# In-band noise of a microphone's pressure-equalising vent

A microphone diaphragm separates the outside gas from a back cavity, and a vent joins the two sides so that their static pressures become equal. The vent dissipates energy and is therefore a source of thermal noise. We derive two measures of that noise: the sound pressure that would imitate it, and the pressure fluctuation it produces in the cavity. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

The results hold for the model defined by five premises.

1. **Uniform pressures.** The cavity has rigid walls, volume $V$ and uniform pressure $P_0+p_c$, where $P_0$ is the static pressure. One imposed pressure $P_0+p_f$ acts on both the front of the diaphragm and the outer mouth of the vent.
2. **Small adiabatic compressions.** The gas is ideal, with a constant heat-capacity ratio $\gamma$. It is compressed adiabatically, and we work to first order in $p_c/P_0$ and $p_f/P_0$.
3. **A resistive vent.** The vent has no inertia and stores no gas. Its acoustic resistance $R_v$, the pressure drop per unit volume flow in Pa s/m³, is independent of frequency.
4. **A stiff diaphragm.** The volume swept by the diaphragm is set to zero. The output is proportional to the pressure difference $p_d=p_f-p_c$, with a factor independent of frequency.
5. **Classical thermal noise.** The vent is in equilibrium at temperature $T$, its fluctuations are classical, and it is the one noise source included.

Harmonic quantities vary as $e^{i\omega t}$, with $\omega=2\pi f$. Spectral densities are **one-sided and per hertz**, so a stationary variable $x$ of zero mean has

$$\langle x^2\rangle=\int_0^\infty S_x(f)\,df .$$

We use the filtering theorem: when stationary noise passes through a stable, linear, time-invariant system with transfer function $G$, its spectral density is multiplied by $|G|^2$.

## Step 1. The cavity as a compliance

Let a small volume $q$ of gas, measured at $P_0$, enter the cavity. The acoustic compliance is defined by $C=q/p_c$.

> **Predict.** Does $C$ rise or fall with the cavity volume? With the static pressure?

The gas that now fills $V$ previously occupied $V+q$ at pressure $P_0$. The adiabatic law gives

$$(P_0+p_c)V^\gamma=P_0(V+q)^\gamma .$$

Dividing by $V^\gamma$ and expanding $(1+q/V)^\gamma$ to first order gives $p_c=\gamma P_0q/V$. Hence

$$C=\frac{V}{\gamma P_0}. \tag{1}$$

The compliance rises with volume and falls with static pressure. The volume flow into the cavity is $U=dq/dt$, so

$$U=C\,\frac{dp_c}{dt}. \tag{2}$$

## Step 2. The vent as a noise source

A pressure drop multiplied by a volume flow is a power, so these two variables form a conjugate pair to which Nyquist's theorem applies. For a linear resistance in classical thermal equilibrium, the theorem adds a random pressure $p_n$ of zero mean in series with the resistance:

$$R_vU=p_f-p_c+p_n,\qquad S_n=4k_BTR_v , \tag{3}$$

where $k_B$ is Boltzmann's constant.

> **Predict.** The random pressure grows with $R_v$. Does the random flow that it drives also grow?

With equal pressures at the two ends of the vent, equation (3) leaves the flow $U_n=p_n/R_v$. By the filtering theorem its density is

$$S_U=\frac{S_n}{R_v^2}=\frac{4k_BT}{R_v}. \tag{4}$$

A more resistive vent has a larger noise pressure but a smaller noise flow.

## Step 3. Signal and noise at the diaphragm

Substituting equation (2) into equation (3) eliminates the flow:

$$\tau\frac{dp_c}{dt}+p_c=p_f+p_n,\qquad \tau=R_vC . \tag{5}$$

The time constant $\tau$ defines a corner frequency,

$$f_c=\frac{1}{2\pi R_vC},$$

so that $\omega\tau=f/f_c$. For harmonic quantities the time derivative becomes a factor $i\omega$, and equation (5) gives

$$p_c=\frac{p_f+p_n}{1+i\omega\tau}. \tag{6}$$

> **Predict.** Sound and noise reach the cavity through the same low-pass filter. Do they also reach the output through the same filter?

They do not, because the sound also acts directly on the front of the diaphragm. Subtracting equation (6) from $p_f$ gives

$$p_d=\frac{i\omega\tau}{1+i\omega\tau}\,p_f-\frac{1}{1+i\omega\tau}\,p_n . \tag{7}$$

The sound passes through the high-pass filter

$$H=\frac{i\omega\tau}{1+i\omega\tau},\qquad |H|^2=\frac{\omega^2\tau^2}{1+\omega^2\tau^2}. \tag{8}$$

Since $H=0$ at zero frequency, a static pressure change produces no lasting output. This is the equalising action of the vent.

The noise passes through a low-pass filter. In silence, $p_f=0$ and $p_d=-p_c$, so the cavity pressure and the pressure difference have the same density:

$$S_c(f)=\frac{4k_BTR_v}{1+\omega^2\tau^2}. \tag{9}$$

## Step 4. Referring the noise to the sound pressure

The sound-pressure-referred noise $p_{\mathrm{in}}$ is the front pressure that would give the same output in a noiseless microphone. It is defined by setting $Hp_{\mathrm{in}}$ equal to the noise term of equation (7).

> **Predict.** Does the density of $p_{\mathrm{in}}$ level off below $f_c$, as $S_c$ does?

The two terms of equation (7) share the denominator $1+i\omega\tau$, which cancels:

$$p_{\mathrm{in}}=-\frac{p_n}{i\omega R_vC}=-\frac{U_n}{i\omega C}.$$

Applying the filtering theorem with equation (4) gives the first main result:

$$\boxed{S_{\mathrm{in}}(f)=\frac{4k_BT}{R_v\,\omega^2C^2}} \tag{10}$$

There is no plateau. We made no assumption about the size of $\omega\tau$, so within the premises equation (10) holds at every positive frequency, on both sides of the corner.

The form $-U_n/(i\omega C)$ explains why $R_v$ stands in the denominator. The cavity integrates the noise flow, and by equation (4) a larger resistance supplies less of that flow.

Dividing equation (10) by equation (9) relates the two densities:

$$\frac{S_{\mathrm{in}}}{S_c}=\frac{1}{|H|^2}=1+\frac{f_c^2}{f^2}. \tag{11}$$

They differ by a factor of 2 at the corner, and their ratio tends to 1 as $f/f_c$ grows.

## Step 5. The total cavity fluctuation

> **Predict.** Double $R_v$. What happens to the low-frequency height of $S_c$, to its width and to the area under it?

The height $4k_BTR_v$ doubles and the width $f_c$ halves. To find the area, substitute $x=2\pi f\tau$, so that $df=dx/(2\pi\tau)$:

$$\langle p_c^2\rangle=\int_0^\infty\frac{4k_BTR_v}{1+(2\pi f\tau)^2}\,df=\frac{4k_BTR_v}{2\pi R_vC}\int_0^\infty\frac{dx}{1+x^2}.$$

The last integral is $\pi/2$, and the resistance cancels. This gives the second main result, for any finite positive $R_v$:

$$\boxed{\langle p_c^2\rangle=\frac{k_BT}{C}} \tag{12}$$

> **Predict.** Can you reach equation (12) without mentioning the vent?

The reversible work needed to push a volume $q$ into the cavity from surroundings at $P_0$ is

$$E=\int_0^q\frac{q'}{C}\,dq'=\frac{q^2}{2C}=\frac12Cp_c^2 .$$

This energy is quadratic in one variable. In classical equilibrium the equipartition theorem assigns it the mean value $k_BT/2$, which gives $\langle p_c^2\rangle=k_BT/C$ again. The compliance and the temperature fix the size of the fluctuation, while the resistance fixes its distribution over frequency.

## Step 6. The noise within a band

Take a band from $f_1>0$ to $f_2$, with equal weight at all frequencies inside it.

> **Predict.** If the total in equation (12) is independent of $R_v$, can changing the vent make the microphone quieter?

Insert $\omega=2\pi f$ into equation (10) and integrate:

$$\langle p_{\mathrm{in}}^2\rangle_B=\frac{k_BT}{\pi^2R_vC^2}\int_{f_1}^{f_2}\frac{df}{f^2}=\frac{k_BT}{\pi^2R_vC^2}\left(\frac1{f_1}-\frac1{f_2}\right), \tag{13}$$

where $B$ denotes the band. Using $1/(R_vC)=2\pi f_c$, we can also write

$$\langle p_{\mathrm{in}}^2\rangle_B=\frac{k_BT}{C}\,\frac{2f_c}{\pi}\left(\frac1{f_1}-\frac1{f_2}\right). \tag{14}$$

The referred mean square in the band is inversely proportional to $R_v$, so a more resistive vent is quieter. Since $C$ is proportional to $V$, the same quantity scales as $1/V^2$ at fixed resistance and as $1/V$ at fixed corner frequency.

To see where the fluctuation goes, repeat the integral of Step 5 between the band limits. The share of the cavity's mean-square pressure that lies in the band is

$$\eta=\frac{2}{\pi}\left[\arctan\frac{f_2}{f_c}-\arctan\frac{f_1}{f_c}\right]. \tag{15}$$

The share below the band is $(2/\pi)\arctan(f_1/f_c)$, which tends to 1 as $R_v$ grows and $f_c$ falls. Raising the resistance moves the fixed total towards frequencies below the band.

Equation (13) diverges as $f_1\to0$, although equation (12) is finite. The two are consistent because $S_{\mathrm{in}}$ contains a division by $|H|^2$, which vanishes at zero frequency. Imitating a finite output there takes an unbounded sound pressure.

> **Predict.** What is given up by raising $R_v$?

Let the outside pressure jump by $\Delta p$ at $t=0$. Averaged over the noise, equation (5) with $p_c(0)=0$ has the solution $p_c=\Delta p\,(1-e^{-t/\tau})$. The diaphragm therefore carries the load $p_d=\Delta p\,e^{-t/\tau}$. At fixed $C$, halving the mean square in equation (13) doubles the time needed for this load to decay.

## Step 7. What stiffness contributes

Relax premise 4 by letting a massless, lossless diaphragm sweep a volume $C_dp_d$ into the cavity, where $C_d$ is its acoustic compliance.

> **Predict.** Which of the two boxed results changes?

The volume balance becomes $i\omega Cp_c=U+i\omega C_dp_d$. Substitute $U=(p_d+p_n)/R_v$ and $p_c=p_f-p_d$, then collect the terms in $p_d$:

$$p_d=\frac{i\omega R_vC\,p_f-p_n}{1+i\omega R_v(C+C_d)}. \tag{16}$$

The numerator is that of equation (7), so the ratio of noise to signal is unchanged and equation (10) survives. The denominator now contains $C+C_d$, so the integral of Step 5 gives $k_BT/(C+C_d)$. This is equation (12) divided by $1+C_d/C$, and a stiff diaphragm therefore means $C_d\ll C$.

## Numerical illustration

Take a miniature microphone with a stiff diaphragm and a cavity of 0.5 mm³, at 300 K and a static pressure of 1.0 × 10⁵ Pa. The model gas has an assumed heat-capacity ratio of 1.4, and the vent has an assumed resistance of 2.0 × 10¹² Pa s/m³. The band runs from 100 Hz to 10000 Hz. We express a mean-square pressure as the level $L=10\log_{10}(\langle p^2\rangle/p_{\mathrm{ref}}^2)$, with $p_{\mathrm{ref}}$ equal to 2.0 × 10⁻⁵ Pa. All the following values belong to this model.

Equation (1) gives a compliance of 3.57 × 10⁻¹⁵ m³/Pa. The time constant is then 7.14 ms and the corner frequency is 22.3 Hz.

By equation (12), the total root-mean-square (rms) cavity pressure is 0.00108 Pa, a level of 34.6 dB. At 1000 Hz, equation (10) gives a referred density of 1.65 × 10⁻¹¹ Pa²/Hz. Over the band, equation (13) gives a referred rms pressure of 4.04 × 10⁻⁴ Pa, a level of 26.1 dB.

> **Predict.** Make the resistance ten times smaller, then ten times larger. How do the total cavity level and the referred in-band level respond?

The outer columns of values use these two further assumed resistances.

| Quantity | Smaller resistance | Starting resistance | Larger resistance |
|---|---|---|---|
| $R_v$ (Pa s/m³) | 2.0 × 10¹¹ | 2.0 × 10¹² | 2.0 × 10¹³ |
| $\tau$ (ms) | 0.714 | 7.14 | 71.4 |
| $f_c$ (Hz) | 223 | 22.3 | 2.23 |
| Total cavity level (dB) | 34.6 | 34.6 | 34.6 |
| In-band share $\eta$ | 0.717 | 0.138 | 0.0140 |
| Referred in-band level (dB) | 36.1 | 26.1 | 16.1 |

With the smallest resistance, the corner lies inside the band and the referred in-band level exceeds the total cavity level. Equation (11) accounts for this: sound near the lower band edge is attenuated, so more of it is needed to imitate the noise. Each tenfold increase in resistance lowers the referred in-band level by 10 dB and makes equalisation ten times slower, while the total rms cavity pressure stays at 0.00108 Pa.

Below each corner frequency the cavity density $S_c$ levels off while the referred density $S_{\mathrm{in}}$ continues to follow $1/f^2$; well above the corner the two merge. The figure shows equations (9) and (10) for the three resistances of the table, with the compliance fixed at 3.57 × 10⁻¹⁵ m³/Pa and the temperature at 300 K. Each step up in resistance raises the plateau of $S_c$ but lowers both densities throughout the band from $f_1$ to $f_2$.

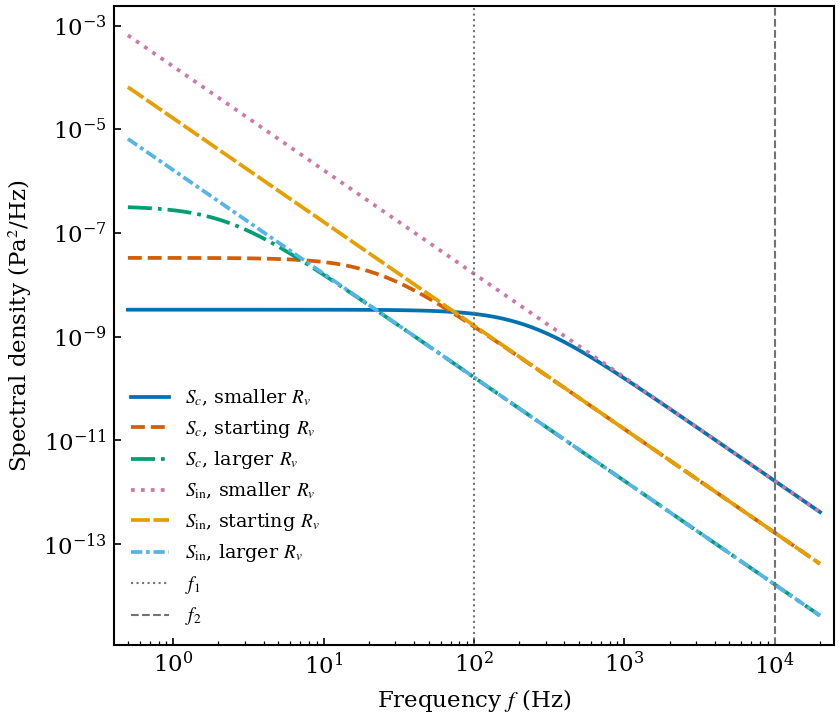

